\section*{How batch size lowers the growth rate in a well-mixed furnace}

A hot-wall furnace deposits polysilicon from silane diluted in nitrogen. The feed, the temperature and the total pressure stay fixed while the load changes from 25 to 100 wafers. Every added wafer consumes silane, so all wafers share a leaner gas. The growth rate $G$ on a wafer and its sensitivity to the wafer number $N$ are
\begin{equation}
G=\frac{G_0}{1+k(A_0+NA_1)/Q},
\label{eq:G}
\end{equation}
\begin{equation}
\frac{d\ln G}{d\ln N}=-\frac{kNA_1}{Q+k(A_0+NA_1)} .
\label{eq:s}
\end{equation}
This guide derives both equations twice. At each \textbf{Predict}, cover the text below and write down your answer before reading on.

\subsection*{Symbols and premises}

\begin{itemize}
\item $Q$ is the volumetric gas flow, expressed at the temperature and pressure of the reactor. The feed carries $c_0$ silane molecules per unit volume, also expressed at reactor conditions.
\item $k$ is the first-order surface coefficient, with the dimension of a velocity. Wafer surface in contact with gas of silane concentration $c$ consumes $kc$ molecules per unit area and time.
\item $A_0$ is the effective area of the fixed hot parts and $A_1$ that of one wafer. An effective area is the silane consumption of a part divided by $kc$. The total is $A=A_0+NA_1$.
\item $\Omega$ is the film volume per silicon atom.
\item $G_0=\Omega kc_0$ is the growth rate that a wafer would have in gas of the feed composition.
\end{itemize}

The net reaction is $\mathrm{SiH_4\rightarrow Si+2H_2}$, and it takes place on surfaces alone. One consumed silane molecule therefore adds one silicon atom to the film, and $G=\Omega kc$.

\textbf{Predict:} is $G_0$ the growth rate on a test piece of vanishing area in a furnace without wafers?

It is not, if $A_0>0$. Setting $N=0$ in \eqref{eq:G} leaves $G_0/(1+kA_0/Q)$, because the fixed hot parts still consume silane. The rate $G_0$ is the limit $kA/Q\rightarrow0$.

The word \emph{dilute} also has a definite job. Each consumed silane molecule is replaced by two hydrogen molecules, a net gain of one. If the feed has silane mole fraction $x_0$ and a fraction $P$ of the silane is consumed, the total molecular flow grows by the factor $1+x_0P$. Since $P\le1$, the relative increase is at most $x_0$. The dilute model takes the limit $x_0\rightarrow0$ in this factor, so the volumetric flows at inlet and outlet are both $Q$.

\subsection*{Route 1: a balance on the gas}

Draw a boundary around all the gas in the reactor. Good mixing gives one silane concentration $c$ throughout this gas, and the outlet carries the same concentration.

\textbf{Predict:} which three rates must appear in the steady silane balance?

They are the supply $Qc_0$, the outflow $Qc$ and the surface consumption $kAc$. In steady state the amount of silane in the gas is constant, so
\begin{equation}
Qc_0=Qc+kAc .
\label{eq:balance}
\end{equation}
The right side is proportional to $c$. Collecting terms and dividing by $Q+kA$ gives
\begin{equation}
c=\frac{Qc_0}{Q+kA}=\frac{c_0}{1+kA/Q}.
\label{eq:c}
\end{equation}
Multiply by $\Omega k$. The left side becomes $G$, and $\Omega kc_0$ becomes $G_0$. With $A=A_0+NA_1$ this is \eqref{eq:G}.

Now treat $N$ as a continuous variable and take the logarithm:
\begin{equation}
\ln G=\ln G_0+\ln Q-\ln\left[Q+k(A_0+NA_1)\right].
\end{equation}

\textbf{Predict:} which terms survive differentiation with respect to $N$?

The last one alone, because $G_0$ and $Q$ are fixed. Its derivative is
\begin{equation}
\frac{d\ln G}{dN}=-\frac{kA_1}{Q+k(A_0+NA_1)} .
\end{equation}
Since $d\ln N=dN/N$, multiplication by $N$ gives \eqref{eq:s}. The first route is complete.

\subsection*{Route 2: the fate of one molecule}

Start again, without a concentration balance. Follow one silane molecule from the moment it enters a reactor with gas volume $V$. It has two possible ends: it leaves through the outlet, or it deposits its silicon atom on a hot surface.

In a short time $dt$ the outlet removes the gas volume $Q\,dt$. Mixing makes the molecule equally likely to be anywhere in $V$, so it leaves with probability $Q\,dt/V$. By the definition of $k$ and of effective area, it is captured by a surface with probability $kA\,dt/V$.

Measure time by the number of gas volumes that have passed through the reactor:
\begin{equation}
\theta=\frac{Qt}{V},\qquad D=\frac{kA}{Q}.
\end{equation}

\textbf{Predict:} what are the two probabilities for a short interval $d\theta$?

They are $d\theta$ for leaving and $D\,d\theta$ for capture. The volume $V$ has dropped out, so the gas displaced by additional wafers does not enter the answer.

Let $p(\theta)$ be the probability that the molecule is still in the gas. Both ends reduce it, so
\begin{equation}
\frac{dp}{d\theta}=-(1+D)p,\qquad p(0)=1,\qquad p(\theta)=e^{-(1+D)\theta}.
\end{equation}
The probability $\phi$ of finally leaving, and the probability $P$ of finally being captured, are
\begin{equation}
\phi=\int_0^\infty e^{-(1+D)\theta}\,d\theta=\frac{1}{1+D},
\qquad
P=\int_0^\infty D\,e^{-(1+D)\theta}\,d\theta=D\phi .
\label{eq:fate}
\end{equation}
They add up to one, as two exhaustive ends must.

\textbf{Predict:} how does the capture probability turn into a growth rate?

The feed brings $Qc_0$ molecules per unit time, and in steady operation $Qc_0P$ of them are captured per unit time. Equal effective areas capture equal numbers, so each unit of effective area receives $Qc_0P/A$. Each capture adds the film volume $\Omega$. Hence
\begin{equation}
G=\frac{\Omega Qc_0P}{A}=\frac{\Omega Qc_0D\phi}{A}=\Omega kc_0\phi=G_0\phi .
\label{eq:escape}
\end{equation}
The relative growth rate $G/G_0$ equals the probability that a silane molecule escapes unused. Inserting $\phi=1/(1+D)$ gives \eqref{eq:G}.

The sensitivity can also be found from molecular histories. Differentiate the logarithm of the integral for $\phi$ with respect to $D$:
\begin{equation}
\frac{d\ln\phi}{dD}
=-\frac{\displaystyle\int_0^\infty\theta\,e^{-(1+D)\theta}\,d\theta}
{\displaystyle\int_0^\infty e^{-(1+D)\theta}\,d\theta}
=-\frac{1}{1+D}.
\label{eq:mean}
\end{equation}

\textbf{Predict:} what does the ratio of integrals mean?

It is the mean scaled time that the escaping molecules spent in the reactor. Extra surface lowers their number in proportion to the time for which they were exposed to it. A relative change of $N$ changes $D$ at the rate $dD/d\ln N=kNA_1/Q$. The chain rule then gives
\begin{equation}
\frac{d\ln G}{d\ln N}=-\frac{kNA_1/Q}{1+D}=-\frac{kNA_1}{Q+k(A_0+NA_1)} ,
\end{equation}
which is \eqref{eq:s}.

This form has a direct reading. Of all captures, the share $NA_1/A$ falls on wafers. Therefore $P\,NA_1/A=kNA_1/(Q+kA)$ is the fraction of the silane feed that ends on wafers, and the sensitivity is minus this fraction.

\subsection*{What each route assumes}

Both routes use a well-mixed gas, steady operation, fixed $Q$, $c_0$ and temperature, the dilute limit, and irreversible first-order consumption on surfaces. Both take $k$, $A_0$ and $A_1$ to be independent of $N$ and of the silane and hydrogen concentrations.

\textbf{Route 1} uses mixing to equate the concentration at the surfaces with that at the outlet. It uses steadiness to set the change of the silane inventory to zero. First order enters when the consumption is written as $kAc$, which makes \eqref{eq:balance} linear. For another surface rate $r(c)$ the same balance would read $Qc_0=Qc+Ar(c)$, and its solution would have to be found anew.

\textbf{Route 2} uses mixing to give a molecule the same chance of leaving in every interval $d\theta$, whatever its age. It uses first order to make the chance of capture independent of the other silane molecules. Steadiness enters when the fate probabilities of single molecules are converted into constant rates.

\textbf{Predict:} which route would need a new starting point if capture depended on the silane concentration through $r(c)/c$?

Route 2 would. The capture probability of one molecule would then depend on the concentration, which this route never calculates.

\subsection*{From 25 to 100 wafers}

Consider a model furnace with these assumed parameters: $k=$ 4 mm/s, $A_0=$ 1 m$^2$, $A_1=$ 0.035 m$^2$ and $Q=$ 0.04 m$^3$/s. The results below belong to this model.

\textbf{Predict:} will the larger load reduce $G$ in proportion to $1/N$?

Compare the denominators. The terms $Q$ and $kA_0$ do not grow with $N$, so the reduction is weaker than $1/N$. The values are

\begin{center}
\begin{tabular}{lcc}
\hline
Wafers $N$ & 25 & 100 \\
Total area $A$ (m$^2$) & 1.88 & 4.50 \\
$D=kA/Q$ & 0.188 & 0.450 \\
$G/G_0$ & 0.842 & 0.690 \\
$|d\ln G/d\ln N|$ & 0.0737 & 0.241 \\
\hline
\end{tabular}
\end{center}

The ratio of the two growth rates does not contain $G_0$:
\begin{equation}
\frac{G(N_2)}{G(N_1)}=\frac{Q+k(A_0+N_2A_1)}{Q+k(A_0+N_1A_1)}\Bigg|^{-1}
=\frac{Q+k(A_0+N_1A_1)}{Q+k(A_0+N_2A_1)} .
\end{equation}
For $N_1=$ 25 and $N_2=$ 100 it is 0.819. The same film thickness therefore takes 1.22 times as long with the larger load.

\textbf{Predict:} can the sensitivity at 25 wafers be used as a constant exponent up to 100 wafers?

That would give the ratio 0.903, which is too high. The magnitude of \eqref{eq:s} increases with $N$, so the finite change needs the full ratio.

Wafer number $N$ is varied from 25 to 100 in the plot, with $k=$ 4 mm/s, $A_0=$ 1 m$^2$, $A_1=$ 0.035 m$^2$ and $Q=$ 0.04 m$^3$/s held fixed. Both curves give the growth rate relative to that at 25 wafers, one from the full ratio and the other from the sensitivity at 25 wafers used as a constant exponent. They start with the same slope, but the full ratio falls further and further below the constant-exponent estimate as the load grows.

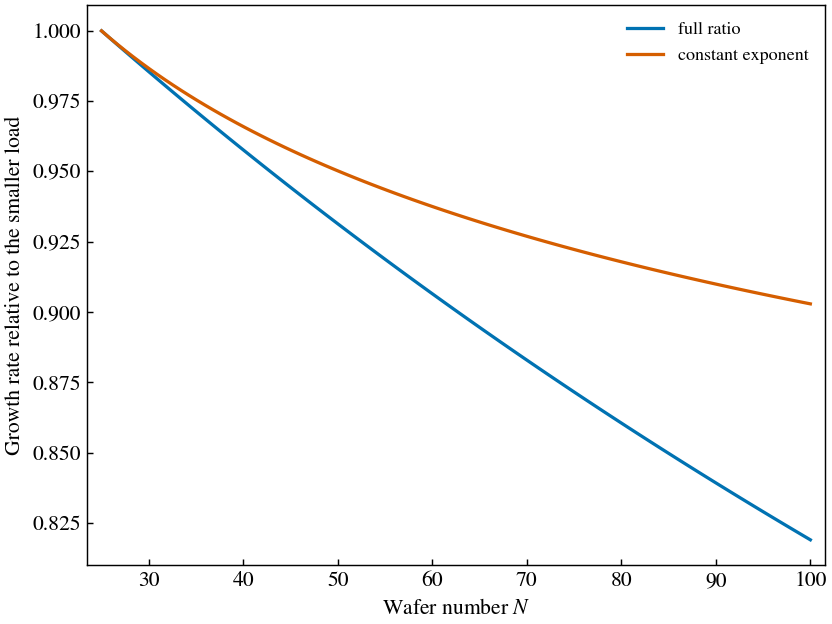

One more question concerns the remedy. Suppose the larger load must grow at the same rate as the smaller one, with $c_0$, temperature and pressure unchanged.

\textbf{Predict:} by what factor must $Q$ rise?

Equation \eqref{eq:G} depends on the load through $A/Q$, so $Q$ must rise in proportion to the total area $A$, including the fixed part. The factor is 2.40, and the new flow is 0.0960 m$^3$/s. Because $c_0$ is unchanged, the silane supply $Qc_0$ rises by the same factor.